# Charge and leverage in a silicon surface layer

Positive charge outside p-type silicon bends the bands down by 0.595 eV at the surface, which is just the onset of inversion. The figure shows the negative charge that answers it inside the silicon, from a classical Poisson calculation at 300 K with uniform doping, Boltzmann statistics and no surface traps. The dashed rectangle holds the same total charge as the two shaded areas together and produces the same bending.

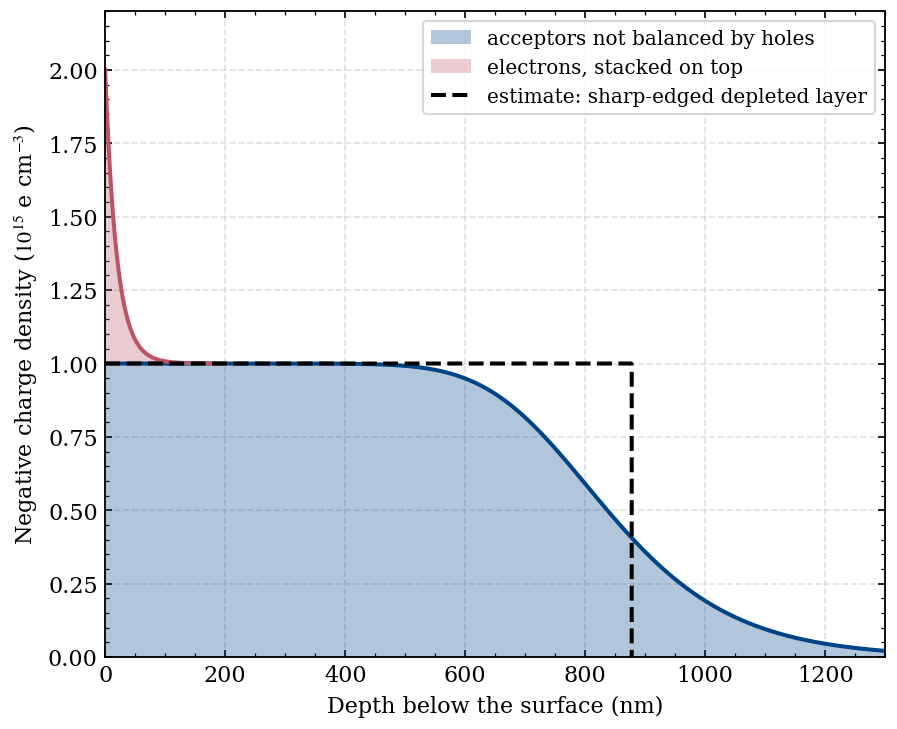

## Exercise

A sheet of charge at depth $z$, with its counter-charge outside the surface, acts as a capacitor of thickness $z$. Its contribution to the bending is therefore proportional to its charge times $z$.

1. Treat the electron density as an exponential and read its decay length from the figure. What fractions of the total charge and of the bending do the electrons supply?
2. Keep the acceptor charge (blue area) fixed, but push it into a layer with a sharp edge. How much bending is lost? Compare this with the electrons' contribution.
3. Would the electrons remain a minor part of the charge if the bending grew by 0.1 eV?

## Solution

**1.** The electrons are stacked on the acceptors, so their density is the height above 1.00. It starts at 1.00 and has dropped to $1/e$ where the red curve passes 1.37, at a depth of $\lambda\approx20$ nm. The dashed edge stands at $W\approx880$ nm. In units of the doping density, the electron charge is $\lambda$ and the total is $W$:

$$\frac{\lambda}{W}\approx\frac{20}{880}\approx2.3\,\%.$$

For the bending, each charge is weighted by its depth. The exponential gives $\lambda^2$ and the rectangle $W^2/2$:

$$\frac{2\lambda^2}{W^2}\approx\frac{800}{774\,400}\approx0.10\,\%,$$

or about 0.6 meV. At the surface the electrons are as dense as the acceptors, yet they hardly affect the potential.

**2.** The blue area equals the rectangle minus the electrons, so the sharp layer is $880-20=860$ nm deep. It supplies $(860/880)^2\approx95.5\,\%$ of the bending, whereas the real acceptor profile supplies 99.9 %. The loss is

$$0.044\times0.595\ \mathrm{eV}\approx0.026\ \mathrm{eV},$$

one thermal energy, and some forty times the electrons' contribution. The blue tail beyond the dashed edge explains it: charge out there has a lever arm of about a micrometre, against 20 nm for the electrons.

So the soft edge saves as much charge as the electrons add, about 2 % each, while their effects on the bending are far apart.

**3.** No. The surface electron density grows by $e^{0.1/0.02585}\approx48$. The full calculation then requires $1.57\times10^{11}$ charges per $\mathrm{cm^2}$, while a sharp depleted layer with the same bending would hold only $0.95\times10^{11}$. Neglecting the electrons is safe up to onset, and fails within a tenth of an electronvolt beyond it.